\section*{The stability window of the $3\times1$ phase on Si(100)}

\textbf{Student:} The $3\times1$ hydride has a coverage between those of the $2\times1$ and $1\times1$ phases. Why doesn't that guarantee it a range of stability between them?

\textbf{Lecturer:} Because the surface can also reach that coverage by splitting into patches of the other two phases. Let $\theta$ be the number of hydrogen atoms per surface silicon atom; ``hydrogen'' means whichever isotope is present, and here it is deuterium. The cells contain:
\begin{itemize}
\item $2\times1$: a dimer of two silicon atoms, each with one hydrogen, so $\theta=1$;
\item $1\times1$: one silicon atom with two hydrogens, so $\theta=2$;
\item $3\times1$: one such dimer and one such dihydride unit, hence four hydrogens on three silicon atoms, so $\theta=4/3$.
\end{itemize}

\textbf{Student:} What else are you assuming?

\textbf{Lecturer:} These three ordered phases are the candidates. They have the same number of surface silicon atoms per area, and no silicon is removed. Let $g(\theta)$ be the surface free energy per surface silicon atom at temperature $T$, taken as independent of gas pressure. Patches are large, and the free energy of their boundaries is omitted.

\subsection*{Fixed chemical potential}

\textbf{Lecturer:} A reservoir fixes the chemical potential $\mu_{\mathrm H}$ per hydrogen atom. At fixed temperature, area and chemical potential, equilibrium minimises the grand potential, which per surface silicon atom is
\begin{equation}
\Omega(\theta)=g(\theta)-\mu_{\mathrm H}\theta .
\end{equation}
Compare the $3\times1$ phase with each neighbour:
\begin{align}
\Omega(4/3)-\Omega(1)&=g(4/3)-g(1)-\tfrac13\mu_{\mathrm H},\\
\Omega(4/3)-\Omega(2)&=g(4/3)-g(2)+\tfrac23\mu_{\mathrm H}.
\end{align}
The first difference is negative for $\mu_{\mathrm H}>\mu_a$ and the second for $\mu_{\mathrm H}<\mu_b$, where
\begin{equation}
\mu_a=3\,[g(4/3)-g(1)],\qquad
\mu_b=\tfrac32\,[g(2)-g(4/3)].
\end{equation}

\textbf{Student:} You have two limits, but nothing says that $\mu_a$ is the lower one.

\textbf{Lecturer:} That is the condition we need. Subtract them:
\begin{align}
\mu_b-\mu_a&=3g(1)+\tfrac32g(2)-\tfrac92g(4/3)=\tfrac92\Delta,\\
\Delta&=\tfrac23g(1)+\tfrac13g(2)-g(4/3).
\end{align}
An open interval in which $3\times1$ has the lowest grand potential therefore exists if and only if $\Delta>0$, that is,
\begin{equation}
g(4/3)<\tfrac23g(1)+\tfrac13g(2).
\end{equation}

\textbf{Student:} Does that put $2\times1$ below the interval and $1\times1$ above it? You haven't compared those two with each other.

\textbf{Lecturer:} Their difference is $\Omega(2)-\Omega(1)=g(2)-g(1)-\mu_{\mathrm H}$, which vanishes at
\begin{equation}
\mu_c=g(2)-g(1)=\tfrac13\mu_a+\tfrac23\mu_b .
\end{equation}
This is a weighted mean with positive weights. For $\Delta>0$ it follows that $\mu_a<\mu_c<\mu_b$. Below $\mu_a$, the $2\times1$ phase beats both others; above $\mu_b$, the $1\times1$ phase does. For $\Delta<0$ the order of the limits is reversed, and $2\times1$ gives way directly to $1\times1$ at $\mu_c$. For $\Delta=0$ all three phases tie at that one point.

\subsection*{Fixed coverage}

\textbf{Student:} Where is the convex hull in this?

\textbf{Lecturer:} Fix the mean coverage at $4/3$ instead. Let a fraction $x$ of the surface silicon atoms belong to $1\times1$ patches and $1-x$ to $2\times1$ patches. Conservation of hydrogen gives
\begin{equation}
(1-x)+2x=\tfrac43\quad\Longrightarrow\quad x=\tfrac13 .
\end{equation}
The mixture has free energy $\frac23g(1)+\frac13g(2)$, the height at $\theta=4/3$ of the straight line joining the two end phases. The $3\times1$ point must lie below this line to be a vertex of the lower convex hull. Its depth below the line is $\Delta$, and the slopes of the two hull segments are $\mu_a$ and $\mu_b$.

\textbf{Student:} But the $3\times1$ cell is built from the same units as the other phases. Shouldn't it lie on the line?

\textbf{Lecturer:} It would if every unit kept its free energy from one phase to another. Then $g(4/3)=\frac23g(1)+\frac13g(2)$ and $\Delta=0$. A nonzero $\Delta$ measures the departure from that additivity.

\subsection*{Deuterium vibrations}

\textbf{Student:} Then the zero-point energy of deuterium might drop out altogether.

\textbf{Lecturer:} Part of it does. Write $g(\theta)=e(\theta)+f(\theta)$, with $e$ the static energy and $f$ the free energy of the deuterium vibrations. Treat each mode as a harmonic oscillator of wavenumber $\tilde\nu$, and set $y=hc\tilde\nu/(k_{\mathrm B}T)$. Summing the geometric series of Boltzmann factors gives
\begin{equation}
Z=\sum_{n=0}^{\infty}e^{-(n+1/2)y}
=\frac{e^{-y/2}}{1-e^{-y}},
\end{equation}
and hence
\begin{equation}
\phi(\tilde\nu)=-k_{\mathrm B}T\ln Z
=k_{\mathrm B}T\left[\frac y2+\ln(1-e^{-y})\right].
\end{equation}
Silicon vibrations are taken to contribute the same constant per surface atom in every phase. That constant cancels in $\mu_a$, $\mu_b$ and $\Delta$, so I omit it.

Let $F_m$ be the vibrational free energy of one monohydride silicon unit, taken equal in $2\times1$ and $3\times1$. Let $F_3$ and $F_1$ be those of one dihydride unit in $3\times1$ and $1\times1$. Then
\begin{equation}
f(1)=F_m,\qquad f(4/3)=\tfrac13(2F_m+F_3),\qquad f(2)=F_1 .
\end{equation}
Insert these into $\Delta$. The monohydride terms cancel, leaving
\begin{equation}
\Delta=\Delta_e+\tfrac13(F_1-F_3),\qquad
\Delta_e=\tfrac23e(1)+\tfrac13e(2)-e(4/3).
\end{equation}

\textbf{Student:} So if the dihydride modes are stiffer in $1\times1$, does that help $3\times1$ or hurt it?

\textbf{Lecturer:} It helps. At fixed temperature,
\begin{equation}
\frac{d\phi}{d\tilde\nu}=\frac{hc}{2}\coth\frac y2>0,
\end{equation}
so stiffening makes $F_1>F_3$ and raises $\Delta$.

\textbf{Student:} And if $F_1=F_3$, can I ignore vibrations when I locate the limits?

\textbf{Lecturer:} No. The lower limit is
\begin{equation}
\mu_a=3[e(4/3)-e(1)]+F_3-F_m ,
\end{equation}
which still contains the difference between dihydride and monohydride units. Equal dihydride terms leave the width unchanged, but both limits shift by $F_3-F_m$.

\subsection*{From chemical potential to D$_2$ pressure}

\textbf{Student:} I set a pressure, not a chemical potential.

\textbf{Lecturer:} Let the surface be in equilibrium with ideal D$_2$ gas. One molecule supplies two atoms, so
\begin{equation}
\mu_{\mathrm H}=\tfrac12\mu_{\mathrm{D_2}}
=\tfrac12\left[\mu^\circ(T)+k_{\mathrm B}T\ln\frac{p}{p^\circ}\right],
\end{equation}
where $p^\circ$ is the reference pressure. At fixed $T$ the standard term cancels between the two limits:
\begin{equation}
\ln\frac{p_b}{p_a}=\frac{2(\mu_b-\mu_a)}{k_{\mathrm B}T}
=\frac{9\Delta}{k_{\mathrm B}T}.
\end{equation}

\subsection*{Numerical illustration}

\textbf{Student:} Put numbers in.

\textbf{Lecturer:} Take a model Si(100) surface in D$_2$ at $T=500$~K. Static energies are measured from a common clean-surface energy per silicon atom and from half the static energy of a D$_2$ molecule per deuterium atom. The assumed values are $e(1)=-1.00$~eV, $e(4/3)=-1.12$~eV and $e(2)=-1.30$~eV.

The assumed deuterium modes are as follows. Every Si--D stretch has 1500~cm$^{-1}$. A monohydride unit has one stretch and two bends at 450~cm$^{-1}$. A dihydride unit has two stretches, one scissors mode and three other bends. In $3\times1$ the scissors mode has 650~cm$^{-1}$ and the other bends have 450~cm$^{-1}$; in $1\times1$ these become 660~cm$^{-1}$ and 480~cm$^{-1}$. The free energies per surface silicon atom are then:

\begin{center}
\begin{tabular}{lccc}
phase & $\theta$ & $f$ (eV) & $g$ (eV)\\
\hline
$2\times1$ & $1$ & $0.1206$ & $-0.8794$\\
$3\times1$ & $4/3$ & $0.1672$ & $-0.9528$\\
$1\times1$ & $2$ & $0.2706$ & $-1.0294$
\end{tabular}
\end{center}

The line between the end phases has the height $-0.9294$~eV at $\theta=4/3$. The $3\times1$ point lies below it by $\Delta=23.5$~meV, so the condition is met. The limits are
\begin{equation}
\mu_a=-0.220\ \mathrm{eV},\qquad
\mu_b=-0.115\ \mathrm{eV}.
\end{equation}

$\mu_{\mathrm H}$ is varied in the figure at fixed $T=500$~K, and the grand potential of each phase is drawn relative to that of $2\times1$. The lowest line belongs to $2\times1$ below $\mu_a$, to $3\times1$ between the two limits and to $1\times1$ above $\mu_b$. The lines of $2\times1$ and $1\times1$ cross inside the window, where $3\times1$ lies below both.

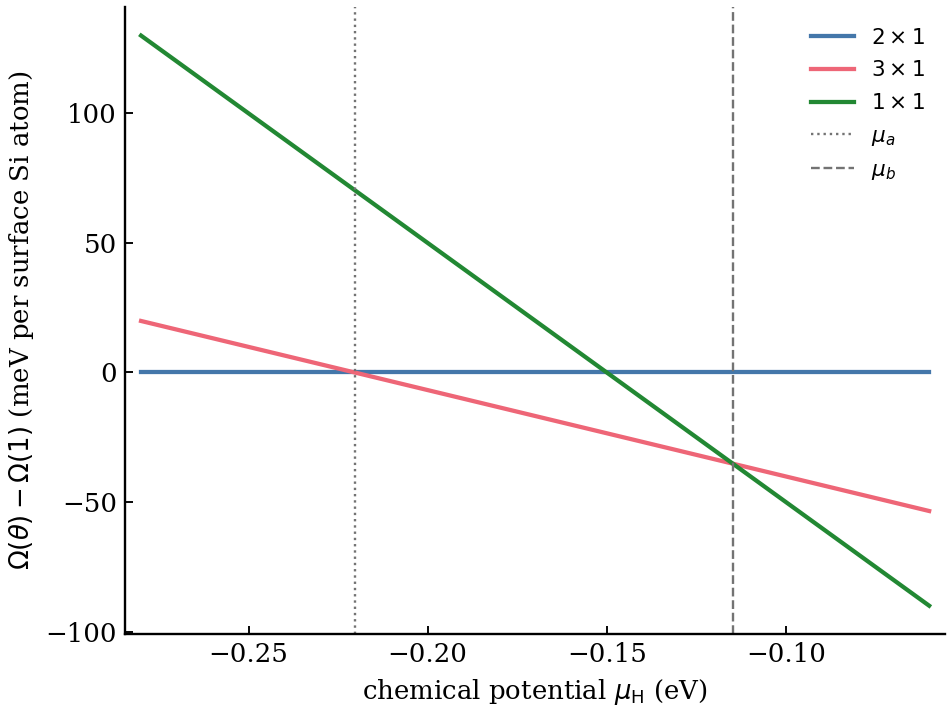

\textbf{Student:} How much of that window comes from the vibrations?

\textbf{Lecturer:} The static part is $\Delta_e=20$~meV, and the stiffer dihydride modes add 3.46~meV. The pressure ratio is $p_b/p_a=134$; with $\Delta_e$ alone it would be 65.2. In this model, the deuterium vibrations therefore widen the pressure window of the $3\times1$ phase by a factor of 2.06.